# The equilibrium fraction of interstitial iron or chromium paired with acceptors

## The model

A positively charged interstitial metal ion and a negatively charged substitutional acceptor can bind into a neutral pair:

$$\mathrm{M_i^+ + A^- \rightleftharpoons (MA)^0}.$$

For iron–boron pairs in p-type silicon M stands for Fe, and for chromium–boron pairs it stands for Cr. We will find the paired fraction $f$ of the ions twice, first by counting configurations and then by following the hops of a single ion. At each **Predict**, write down your answer before reading on.

Both derivations use the following premises.

1. **Sites.** The crystal has interstitial sites of density $N_s$, each holding at most one ion.
2. **Acceptors.** The acceptors, of density $N_A$, are ionised and immobile. Each has $Z$ equivalent interstitial sites beside it, called pair sites. No site belongs to two acceptors, and an acceptor binds at most one ion. The remaining sites, called ordinary sites, have density $N_f=N_s-ZN_A$.
3. **Ions.** The dissolved ions each keep the charge $+e$ and have a fixed total density $N_M<N_f$, which is [Fe] for iron and [Cr] for chromium. The density of pairs is $fN_M$.
4. **Energies.** An ion has energy $0$ on an ordinary site and $-E_b$ on a pair site. The binding energy $E_b$ is positive and independent of temperature. There is no other interaction, and the carriers that keep the crystal neutral have a free energy that does not depend on the pairing.
5. **Internal states.** The spin and vibrational partition function is the same for an ion on either kind of site.

The temperature $T$ is uniform, $k$ is Boltzmann's constant, and $\beta=1/kT$. The result to be derived, for $N_M\ll N_A$ and $ZN_A\ll N_s$, is

$$\boxed{f=\frac{1}{1+\dfrac{N_s}{ZN_A}\exp\left(-\dfrac{E_b}{kT}\right)}}\tag{1}$$

## Route 1: count the configurations

### Step 1. The number of arrangements

Take a volume $V$ containing $a=N_AV$ acceptors, $s=N_fV$ ordinary sites and $m=N_MV$ ions. Suppose that $n$ ions are paired and $m-n$ are free. Ions of the same metal are indistinguishable.

> **Predict.** In how many ways can this state be arranged? Decide in particular whether the pairs contribute $\binom{Za}{n}$ or $\binom{a}{n}Z^n$.

The first expression would allow two ions on the same acceptor, which premise 2 forbids. Instead, choose the $n$ occupied acceptors, choose one of $Z$ sites at each, and then place the free ions on the ordinary sites. These choices are independent, so

$$W(n)=\binom{a}{n}\,Z^n\,\binom{s}{m-n}.\tag{2}$$

### Step 2. The free energy

Every one of these arrangements has energy $-nE_b$. In the canonical ensemble the probability of finding $n$ pairs is therefore proportional to $W(n)e^{\beta nE_b}=e^{-\beta\Phi(n)}$, where

$$\Phi(n)=-nE_b-kT\ln W(n)$$

is the free energy at fixed $n$. For a large volume we use Stirling's formula, $\ln x!\simeq x\ln x-x$. The terms linear in $x$ cancel within each binomial coefficient, leaving

$$\begin{aligned}\ln W={}&a\ln a-n\ln n-(a-n)\ln(a-n)+n\ln Z\\&+s\ln s-(m-n)\ln(m-n)\\&-(s-m+n)\ln(s-m+n).\end{aligned}$$

> **Predict.** Forming one more pair uses up one free ion and one empty acceptor, and it vacates one ordinary site. Which factors will stand in the numerator of the logarithm in $d\Phi/dn$?

The numerator holds the numbers that grow as pairs form, namely the pairs and the empty ordinary sites. Differentiating term by term gives

$$\frac{d\Phi}{dn}=-E_b+kT\ln\frac{n\,(s-m+n)}{Z\,(a-n)(m-n)}.\tag{3}$$

### Step 3. The minimum

The derivative (3) tends to $-\infty$ as $n\to0$ and to $+\infty$ as $n$ approaches the smaller of $a$ and $m$. Between these limits it rises steadily, because

$$\frac{d^2\Phi}{dn^2}=kT\left(\frac1n+\frac1{a-n}+\frac1{m-n}+\frac1{s-m+n}\right)>0.$$

There is thus a single minimum. At fixed densities the curvature scales as $1/V$, so the spread of $n$ about the minimum scales as $V^{1/2}$ and the spread of $n/m$ as $V^{-1/2}$. In the limit of large volume the minimum gives the equilibrium fraction.

Set (3) to zero, write $n=fm$, and divide the numbers by $V$:

$$\frac{f}{1-f}=\frac{Z\,(N_A-fN_M)}{N_f-(1-f)N_M}\,e^{\beta E_b}.\tag{4}$$

This is the law of mass action for the model. Its left side is the odds of being paired. Its right side is the ratio of available pair sites to available ordinary sites, multiplied by the Boltzmann factor of the binding energy.

### Step 4. The dilute limit

> **Predict.** The unknown $f$ appears on both sides of (4). Which inequalities remove it from the right side, and which one lets you replace $N_f$ by $N_s$?

Define the characteristic density

$$N_*=\frac{N_s}{Z}\,e^{-\beta E_b}.\tag{5}$$

With $N_f=N_s-ZN_A$, equation (4) becomes

$$\frac{f}{1-f}=\frac{N_A}{N_*}\,C,\qquad C=\frac{1-fN_M/N_A}{1-[ZN_A+(1-f)N_M]/N_s}.\tag{6}$$

Since $0<f<1$, the correction factor obeys

$$1-\frac{N_M}{N_A}<C<\frac{1}{1-(ZN_A+N_M)/N_s}.\tag{7}$$

The condition $N_M\ll N_A$ brings the lower bound to 1: the ions are too few to use up the acceptors. Adding $ZN_A\ll N_s$ brings the upper bound to 1 as well: nearly every interstitial site is then ordinary and empty. With $C=1$ the odds are $N_A/N_*$, and

$$f=\frac{1}{1+N_*/N_A}.$$

Inserting (5) gives equation (1).

## Route 2: follow one ion as it hops

This route uses equations of motion for probabilities in place of an entropy and a free energy.

### Step 1. The hopping rates

Let each ion move as though it were alone in a finite crystal of volume $V$. Label the interstitial sites by $i$, with energies $E_i$ equal to $0$ or $-E_b$. Neighbouring sites are joined by links, and we assume that any site can be reached from any other along links.

The link between $i$ and $j$ has a saddle point of energy $E^\ddagger_{ij}$, measured from the same zero as the site energies. Assume that hops have no memory and occur at the Arrhenius rate

$$w_{i\to j}=\nu_{ij}\exp\left[-\beta\left(E^\ddagger_{ij}-E_i\right)\right].\tag{8}$$

The saddle energy and the attempt frequency $\nu_{ij}$ may differ from link to link, but each is the same for the two directions of one link.

> **Predict.** A link joins an ordinary site to a pair site. What is the ratio of the outward rate to the inward rate, and does it contain the saddle energy?

The inward hop climbs $E^\ddagger_{ij}$, and the outward hop climbs $E^\ddagger_{ij}+E_b$. The ratio is $e^{-\beta E_b}$, and the saddle energy cancels.

### Step 2. The master equation

Let $p_i(t)$ be the probability that the ion is on site $i$. It rises through hops into the site and falls through hops out of it:

$$\frac{dp_i}{dt}=\sum_j\left(w_{j\to i}\,p_j-w_{i\to j}\,p_i\right).\tag{9}$$

Each term appears with the opposite sign in the equation for site $j$, so the total probability stays equal to 1. Now separate the factors that belong to sites from those that belong to links:

$$u_i=p_i\,e^{\beta E_i},\qquad g_{ij}=\nu_{ij}\,e^{-\beta E^\ddagger_{ij}}=g_{ji}.$$

For unlinked sites set $g_{ij}=0$. The net probability current from $i$ to $j$ is $g_{ij}(u_i-u_j)$, and (9) becomes

$$e^{-\beta E_i}\frac{du_i}{dt}=-\sum_j g_{ij}\,(u_i-u_j).\tag{10}$$

### Step 3. The state reached at long times

> **Predict.** A stationary state requires the currents into each site to sum to zero. Could a steady current still circulate around a closed loop of links?

The matrix on the right of (10) is real and symmetric, and the weights $e^{-\beta E_i}$ on the left are positive. By the spectral theorem, every solution is then a sum of modes $u_i=v_ie^{-\lambda t}$ with real $\lambda$ and real $v_i$.

Insert one mode into (10), multiply by $v_i$, and sum over $i$. Each link contributes twice, once as $g_{ij}v_i(v_i-v_j)$ and once as $g_{ij}v_j(v_j-v_i)$. These two terms add to a square:

$$\lambda\sum_i e^{-\beta E_i}v_i^2=\sum_{\text{links}}g_{ij}\,(v_i-v_j)^2.\tag{11}$$

Hence $\lambda\ge0$, and no mode grows. A mode with $\lambda=0$ must have $v_i=v_j$ across every link. Because the network is connected, such a mode has the same value on all sites. Every other mode decays.

Whatever the starting site, the $u_i$ therefore approach one common value $u$. The current on each link then vanishes, so no steady circulation survives. The limiting probabilities are

$$p_i=u\,e^{-\beta E_i}.\tag{12}$$

### Step 4. Add up the probabilities

> **Predict.** You now know the probability of one pair site relative to one ordinary site. What else do you need to obtain $f$?

You need the number of sites of each kind. There are $ZN_AV$ pair sites, each with probability $ue^{\beta E_b}$, and $N_fV$ ordinary sites, each with probability $u$. Normalisation gives

$$u\,V\left(ZN_Ae^{\beta E_b}+N_f\right)=1.$$

For independent ions the expected paired fraction equals the probability that one ion is on some pair site:

$$f=\frac{ZN_Ae^{\beta E_b}}{ZN_Ae^{\beta E_b}+N_f}=\frac{1}{1+\dfrac{N_s-ZN_A}{ZN_A}\,e^{-\beta E_b}}.\tag{13}$$

For $ZN_A\ll N_s$ this is again equation (1). Even before that last approximation the routes agree, since (13) is the solution of (4) in the limit $N_M\to0$.

### Step 5. Try it on a small network

Take a model ring of five sites, two adjacent ones being the pair sites of one acceptor. Assume $E_b=2kT$ and equal attempt frequencies. Assume saddle energies of 1, 2, 3, 4 and 5 times $kT$ in order around the ring, starting with the link between the pair sites.

> **Predict.** Do the unequal saddles make one pair site more probable than the other?

By (12) they do not. Solving the stationary form of (9) directly, as a linear system with the normalisation condition, gives 0.4156 and 0.4156 for the two pair sites. Their sum is 0.8313, and (13) gives $2e^2/(2e^2+3)$ = 0.8313.

## What each route assumes

Both routes rest on the five premises of the model, and both need $ZN_A\ll N_s$ to reach (1). Their further assumptions differ.

| Question | Route 1: counting | Route 2: hopping |
|---|---|---|
| Where does the exponential enter? | Canonical ensemble | Arrhenius rates (8) |
| Is equilibrium assumed? | Yes | No, it is the derived long-time limit |
| What is assumed about motion? | Nothing beyond the ions reaching equilibrium | Memoryless hops on a connected network, with symmetric $g_{ij}$ |
| How large is the crystal? | Large enough for Stirling's formula | Any finite size |
| Do ions compete for acceptors? | Yes, through $N_A-fN_M$ | No, they are independent |
| Where does $N_M\ll N_A$ enter? | In the last step, with the bounds (7) | In the first step, as independence |

The independence assumed in Route 2 is consistent with its result: the share of acceptors that are occupied is $fN_M/N_A$, which is smaller than $N_M/N_A$.

> **Predict.** Raise every saddle by the same energy $\Delta$. What happens to $f$, and which route can tell you how the waiting time changes?

The fraction is unchanged, because neither (4) nor (13) contains a saddle energy. In Route 2 every $g_{ij}$, and hence every decay rate $\lambda$, is multiplied by $e^{-\beta\Delta}$. Equation (1) applies after a hold that is long compared with the reciprocal of the smallest positive $\lambda$, and that time grows by the factor $e^{\beta\Delta}$. Route 1 contains no time scale.

> **Predict.** Drop premise 5, and let a paired ion have $\sigma$ times the internal partition function of a free ion. What changes in each route?

In Route 1 the weight (2) gains a factor $\sigma^n$, so $Z$ becomes $\sigma Z$. The corresponding change in Route 2 is to divide the attempt frequency of every hop out of a pair site by $\sigma$. Defining $u_i=p_ie^{\beta E_i}/\sigma$ on those sites restores the symmetric currents, and each pair site ends with $\sigma$ times its former weight. Both routes then give (1) with $\sigma Z$ in place of $Z$.

> **Predict.** Which route still works when the ions are as numerous as the acceptors?

Route 1 does, because it counts occupied acceptors. For $ZN_A+N_M\ll N_s$, equation (6) reduces to $fN_*=(1-f)(N_A-fN_M)$, or

$$N_Mf^2-Bf+N_A=0,\qquad B=N_A+N_M+N_*.$$

The polynomial equals $N_A$ at $f=0$ and $-N_*$ at $f=1$, so its smaller root is the one between 0 and 1:

$$f=\frac{2N_A}{B+\sqrt{B^2-4N_AN_M}}.\tag{14}$$

## Worked example: Cr–B pairs at 150 °C

Consider a model of boron-doped silicon at 150 °C, or 423.15 K, with $N_A$ = 10¹⁵ cm⁻³ and a dissolved chromium density $N_M$ = 10¹² cm⁻³. Assume $N_s$ = 5 × 10²² cm⁻³, $Z$ = 4 and $E_b$ = 0.6 eV, with $\sigma=1$. These are assumed parameters, so the numbers below describe the model.

> **Predict.** Here $kT$ = 36.5 meV, and the binding energy is 16.5 times $kT$. Is nearly all the chromium paired?

The Boltzmann factor is $e^{\beta E_b}$ = 1.40 × 10⁷, but it competes with the site ratio $N_s/(ZN_A)$ = 1.25 × 10⁷. The two are comparable. Equation (5) gives $N_*$ = 8.93 × 10¹⁴ cm⁻³, and (1) gives $f$ = 0.5283, so about half the chromium is paired.

Solving (4) without the dilute approximations gives 0.5281. If the chromium density is raised to equal the boron density, competition for acceptors lowers the fraction to 0.401, from (14).

> **Predict.** How much boron is needed to pair nine tenths of the chromium in the dilute limit? At what temperature is half of it paired?

Odds of 9 require $N_A=9N_*$ = 8.04 × 10¹⁵ cm⁻³. Odds of 1 require $N_*=N_A$, which by (5) occurs at

$$T_{1/2}=\frac{E_b}{k\ln\left[N_s/(ZN_A)\right]}.\tag{15}$$

Equations (1) and (15) give the following values.

| $N_A$ (cm⁻³) | $f$ at 150 °C | $T_{1/2}$ (K) |
|---|---|---|
| 10¹⁴ | 0.101 | 373 |
| 10¹⁵ | 0.528 | 426 |
| 10¹⁶ | 0.918 | 496 |
| 10¹⁷ | 0.991 | 593 |

> **Predict.** Return to $N_A$ = 10¹⁵ cm⁻³. How does $f$ respond to warming, and how does it respond to a larger binding energy?

In the dilute limit the logarithm of the odds is $\ln(ZN_A/N_s)+E_b/kT$. Its derivative with respect to $f$ is $1/[f(1-f)]$, so

$$\frac{df}{dT}=-f(1-f)\,\frac{E_b}{kT^2}.$$

Warming breaks pairs, and at 150 °C the fraction falls by 0.0097 per kelvin. Raising the assumed binding energy by $\delta E$ = 0.05 eV multiplies the odds by $e^{\beta\,\delta E}$ = 3.94, which raises the paired fraction from 0.528 to 0.815.

Over what range of temperature do the pairs break up, and how does the boron density move that range? The figure shows $f$ from (1) against $T$ for the four boron densities of the table, with the assumed $E_b$ = 0.6 eV, $Z$ = 4 and $N_s$ = 5 × 10²² cm⁻³ held fixed. Each curve falls from nearly complete pairing towards zero, and more boron makes the fall more gradual and moves its midpoint $T_{1/2}$ up, from 373 K at $N_A$ = 10¹⁴ cm⁻³ to 593 K at 10¹⁷ cm⁻³.

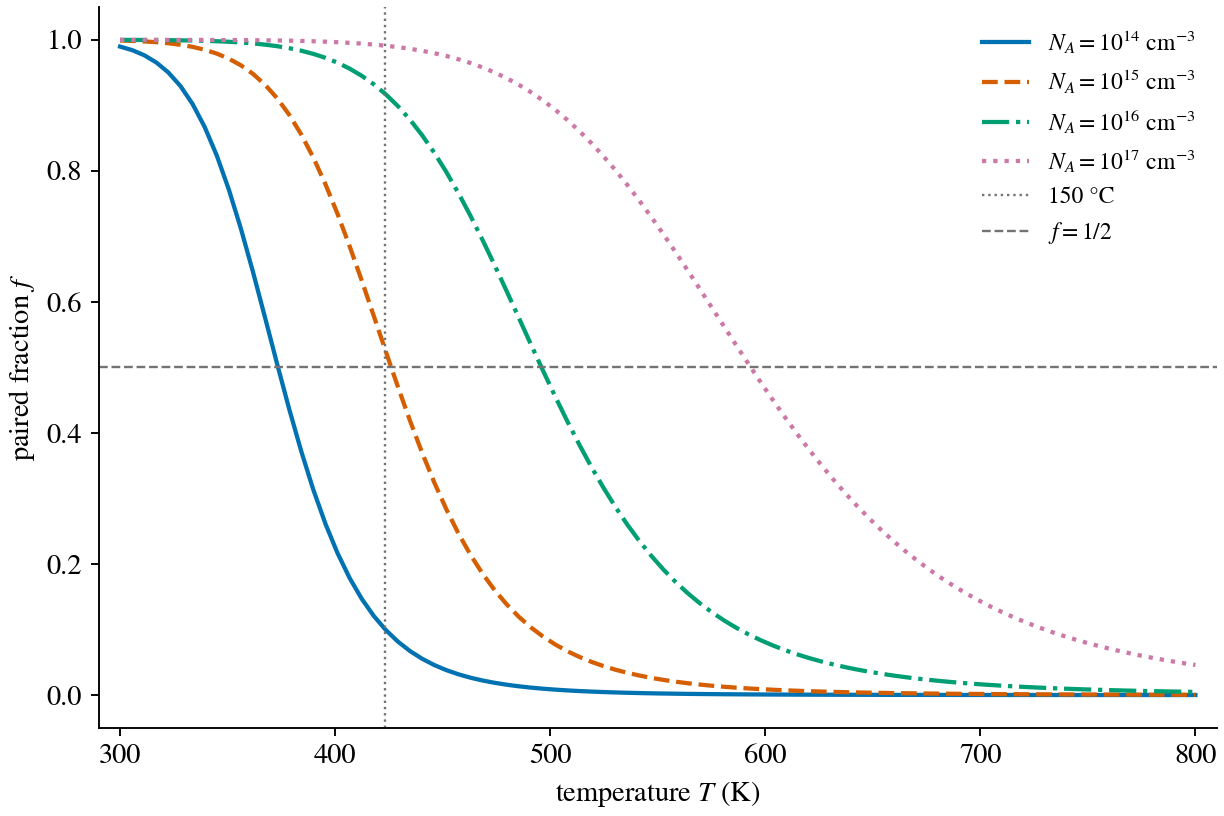

